# Critical thickness of a deeply buried strained layer

A coherent SiGe base between a Si collector and a Si emitter carries all the misfit strain, while the silicon on both sides is unstrained. The layer can relax by slip that is confined to it. Such slip leaves one misfit dislocation at the lower interface and one of opposite sign at the upper interface: a **misfit dipole**. With a sufficiently thick emitter, the dipole becomes energetically favourable above the thickness $h_c$ given by

$$
h_c=\frac{b\,(1-\nu\cos^2\beta)}{4\pi(1+\nu)\,f\cos\lambda}\left[\ln\frac{h_c}{b}+1\right].
$$

How thick the emitter must be is derived below.

## Conventions

- The interfaces are normal to $z$. The misfit lines run along $y$, and $x$ is the in-plane direction perpendicular to them.
- $f>0$ is the magnitude of the biaxial misfit strain in the layer, and $h$ is the layer thickness.
- $b$ is the length of the Burgers vector, $\beta$ its angle to the line, and $\lambda$ its angle to $x$. The sense of slip is the one that relieves the misfit.
- The glide plane contains $y$ and makes an angle $\theta$ with the interfaces. The two lines are therefore $d=h/\sin\theta$ apart, and $\cos\lambda=\sin\beta\cos\theta$.
- Layer and silicon share one isotropic shear modulus $G$ and Poisson ratio $\nu$.

One combination recurs:

$$
A=\frac{Gb^2(1-\nu\cos^2\beta)}{2\pi(1-\nu)} .
$$

**Core convention.** Linear elasticity gives the dipole energy per unit length as $A\ln h$ plus a constant that contains the core energy. The constant is chosen so that

$$
W(h)=A\left[\ln\frac hb+1\right].
$$

The "+1" is thus a statement about the core, and neither derivation predicts it.

## Derivation 1: forces on a threading dislocation

Take a dislocation that threads through collector, base and emitter. Its segment inside the base glides along $y$ and trails the dipole behind it.

**Driving force.** With $\sigma_{zz}=0$ and equal in-plane strains $f$, Hooke's law gives the in-plane stress

$$
\sigma_0=\frac{2G(1+\nu)}{1-\nu}\,f .
$$

The glide plane has the normal $\mathbf n=(\sin\theta,0,\cos\theta)$. The Burgers vector in this plane is

$$
\mathbf b=b\,(\sin\beta\cos\theta,\ \cos\beta,\ -\sin\beta\sin\theta).
$$

The Peach–Koehler glide force per unit length of the segment is

$$
\mathbf b\cdot\boldsymbol\sigma\cdot\mathbf n=\sigma_0\,b\sin\beta\cos\theta\sin\theta=\sigma_0\,b\cos\lambda\sin\theta .
$$

A straight segment perpendicular to $y$ has length $h/\sin\theta$, so the total force is

$$
F_{\rm drive}=\sigma_0\,b\,h\cos\lambda .
$$

The parts in the emitter and the collector feel no misfit stress.

**Retarding force.** Each advance by $dL$ lengthens the dipole by $dL$ and costs $W\,dL$. To find $W$, pull two opposite lines apart on their common glide plane. At distance $r$, the edge component $b\sin\beta$ of one line produces the shear stress $Gb\sin\beta/[2\pi(1-\nu)r]$. The screw component $b\cos\beta$ produces $Gb\cos\beta/(2\pi r)$. The attraction per unit length is

$$
\frac{Gb^2}{2\pi r}\left[\frac{\sin^2\beta}{1-\nu}+\cos^2\beta\right]=\frac Ar ,
$$

because $\sin^2\beta+(1-\nu)\cos^2\beta=1-\nu\cos^2\beta$. Starting from a core distance $r_0$, where the pair has energy $W_0$,

$$
W=W_0+\int_{r_0}^{d}\frac Ar\,dr=W_0+A\ln\frac{h}{r_0\sin\theta}.
$$

The core convention corresponds to $W_0=A[1+\ln(r_0\sin\theta/b)]$ and gives $W=A[\ln(h/b)+1]$.

**Balance.** Setting $F_{\rm drive}=W$,

$$
\frac{2G(1+\nu)}{1-\nu}f\,b\,h_c\cos\lambda
=\frac{Gb^2(1-\nu\cos^2\beta)}{2\pi(1-\nu)}\left[\ln\frac{h_c}{b}+1\right].
$$

The factors $G$, $b$ and $1-\nu$ cancel, and solving for the $h_c$ on the left gives the stated result.

## Derivation 2: energy of a layer with dilute slip bands

This route uses no threading segment and no dislocation stress field. It compares the energy of the coherent layer with that of a layer containing $N$ slip bands per unit length along $x$.

**Energy released.** With $\sigma_{zz}=0$, the strain energy density of the layer is

$$
U=\frac{G}{1-\nu}\left(\varepsilon_x^2+\varepsilon_y^2+2\nu\varepsilon_x\varepsilon_y\right).
$$

The slip bands produce an average plastic strain $Nb\cos\lambda$ along $x$. The uniform misfit stress couples to this average. The other components of the slip strain meet zero stress. To first order in $N$, the energy per unit area changes by

$$
-h\,Nb\cos\lambda\left.\frac{\partial U}{\partial\varepsilon_x}\right|_{\varepsilon_x=\varepsilon_y=f}
=-\frac{2G(1+\nu)}{1-\nu}\,f\,h\,Nb\cos\lambda .
$$

**Energy of one slip band.** Let $s$ run along the glide plane, perpendicular to the line, and let $t$ be the distance from the plane. First take a periodic edge-type slip $\delta=\delta_0\cos ks$ with $k>0$. By mirror symmetry, each side moves by half the slip and $\sigma_{tt}=0$ at $t=0$. For $t>0$ the Airy function

$$
\phi=\frac{G\delta_0}{2(1-\nu)}\,t\,e^{-kt}\sin ks
$$

is biharmonic and decays away from the plane. It gives $\sigma_{tt}=\partial_s^2\phi=0$ at $t=0$. The plane-strain law there is $\varepsilon_{ss}=(1-\nu)\sigma_{ss}/(2G)$ with $\sigma_{ss}=\partial_t^2\phi$, and it returns the required displacement $(\delta_0/2)\cos ks$. The shear stress on the plane is

$$
\tau=-\partial_s\partial_t\phi\,\Big|_{t=0}=-\frac{Gk}{2(1-\nu)}\,\delta .
$$

For screw-type slip, the displacement $(\delta_0/2)e^{-kt}\cos ks$ along $y$ gives $\tau=-Gk\delta/2$. The stored energy is $-\frac12\int\tau\delta\,ds$. For a band with slip $b\,g(s)$ in the direction of $\mathbf b$, summing over Fourier components yields

$$
W_{\rm el}=\frac{\pi A}{2}\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,|k|\,|\hat g(k)|^2 .
$$

Let the slip rise and fall smoothly over a core width $\zeta$ at the two interfaces:

$$
g(s)=\frac1\pi\left[\arctan\frac{s+d/2}{\zeta}-\arctan\frac{s-d/2}{\zeta}\right],\qquad
\hat g(k)=\frac{2\sin(kd/2)}{k}\,e^{-|k|\zeta}.
$$

The integral is then elementary:

$$
\int_{-\infty}^{\infty}\frac{dk}{2\pi}|k||\hat g|^2=\frac4\pi\int_0^\infty\frac{\sin^2(kd/2)}{k}e^{-2\zeta k}\,dk=\frac1\pi\ln\left(1+\frac{d^2}{4\zeta^2}\right).
$$

For $d\gg\zeta$ this gives $W_{\rm el}=A\ln(d/2\zeta)$. Adding the core energy $W_{\rm core}=A[1+\ln(2\zeta\sin\theta/b)]$, as the core convention requires, again gives $W=A[\ln(h/b)+1]$.

**Sign of the total.** The stress of a slip band falls as $1/r^2$ at large distance, so interactions between bands contribute terms that vanish faster than $N$. The energy change per unit area is

$$
\Delta e=N\left\{A\left[\ln\frac hb+1\right]-\frac{2G(1+\nu)}{1-\nu}f\,b\,h\cos\lambda\right\}+\dots
$$

The first slip bands lower the energy when the brace is negative. Its zero is the stated $h_c$.

## Which root to take

Write $y=h_c/b$ and let $q$ be the prefactor of the bracket divided by $b$. The condition becomes $y/(\ln y+1)=q$. For $y>1/e$, the left side has its minimum, 1, at $y=1$. For $q>1$ there are thus two roots, and $h_c$ is the one with $y>1$. Above it, slip lowers the energy.

## How deep is "deeply buried"?

A competing process leaves one line at the lower interface, at depth $D$ below the free surface, with slip running through the emitter as well. The emitter is unstrained, so the energy released is still $\sigma_0bh\cos\lambda$.

The cost follows from scaling. Reducing both core radii of a dipole by a factor $m$ adds $A\ln m$, hence $\frac A2\ln m$ per line. For a lone line, the elastic energy outside the core depends on $D$ and the core radius through their ratio. Its energy is therefore

$$
E_1=\frac A2\left[\ln\frac Db+c\right],
$$

where $c$ contains the core and surface constants. The dipole is cheaper when $E_1>W(h)$, that is, when

$$
D>D^*=e^{\,2-c}\,\frac{h^2}{b}.
$$

The formula for $h_c$ gives the onset of relaxation when $D>D^*$ at $h=h_c$. At fixed $D$, the lone line is then unfavourable for every $h\le h_c$, since its cost is fixed and its energy release grows with $h$.

With $c=1$ and no emitter, $D=h$ and the threshold is

$$
h_0=\frac{b(1-\nu\cos^2\beta)}{8\pi(1+\nu)f\cos\lambda}\left[\ln\frac{h_0}{b}+1\right].
$$

The buried prefactor is twice this one. The thickness ratio differs from 2 because the logarithms differ.

## Worked example: a model SiGe base

For a (001) interface, take a line along $[110]$, the glide plane $(1\bar11)$ and a Burgers vector along $[011]$. Then $\cos\beta=\cos\lambda=1/2$, with $\lambda$ taken as the acute angle.

The compiled elastic constants of Si (Oses 2018, temperature not stated) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. The Voigt average uses

$$
K=\frac{C_{11}+2C_{12}}3,\qquad G=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \nu=\frac{3K-2G}{6K+2G},
$$

and gives $G$ = 68.0 GPa and $\nu$ = 0.218. The model applies these values to the base too. It also assumes $b$ = 0.38 nm, $f$ = 0.008, $c$ = 1 and, for the finite case, an emitter 200 nm thick. The misfit stress is 1.69 GPa.

| Emitter | Process | Critical base thickness |
|---|---|---|
| none | lone line | 13.4 nm |
| 200 nm | lone line, $D=H+h$ | 21.6 nm |
| thick, $D>D^*$ | dipole | 31.9 nm |

Here $H$ is the emitter thickness. At $h=h_c$, the required depth is $D^*$ = 7270 nm. The finite emitter does not reach it, so this model base can already relax by a lone line below $h_c$.

The plot below shows the critical base thickness for a lone line against the emitter thickness $H$, with the dipole value $h_c$ as a horizontal line, for fixed $f$ = 0.008, $b$ = 0.38 nm and $c$ = 1. The lone-line threshold rises slowly with $H$ and reaches $h_c$ only at $H$ = 7230 nm, where $D=D^*$. For thinner emitters the lone line sets the onset of relaxation, and for thicker ones the dipole does.

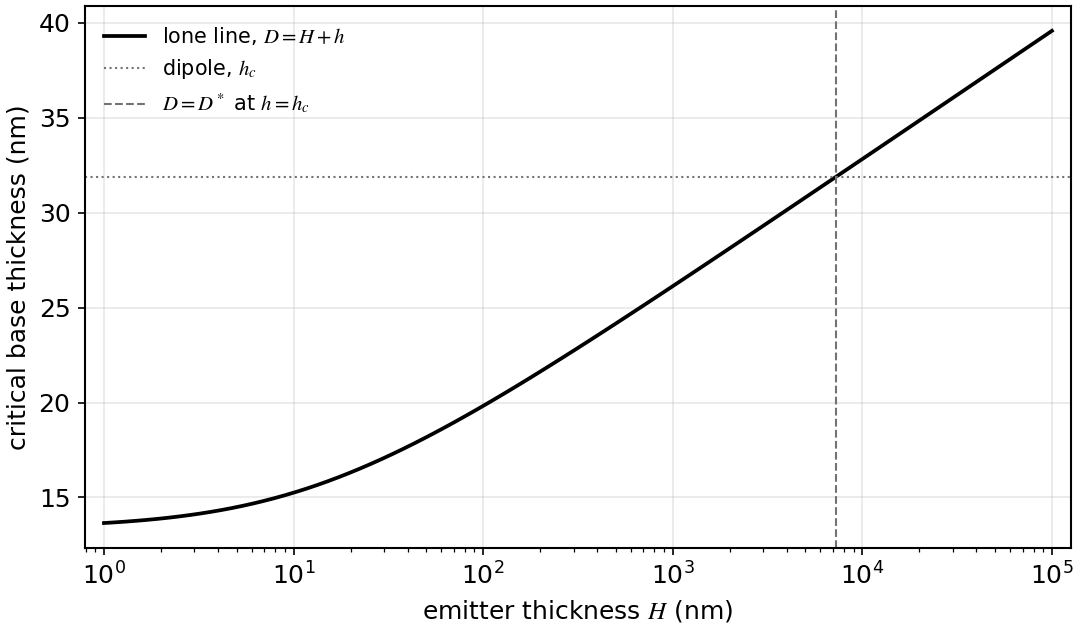

## What each route assumes

**Both routes** assume linear isotropic elasticity with equal constants in layer and silicon, straight misfit lines, $D>D^*$, and the core convention that fixes the "+1". Both give an energetic threshold and say nothing about the rate of relaxation.

**Derivation 1** also assumes:

- an existing threading dislocation whose segment in the base can glide;
- no lattice friction, so that driving force and dipole energy alone decide the motion;
- the known stress fields of straight edge and screw dislocations, cut off at $r_0$.

**Derivation 2** also assumes:

- slip bands so dilute that terms beyond first order in $N$ can be dropped;
- a slip profile with core width $\zeta\ll d$;
- access to the relaxed state, without specifying how the bands form.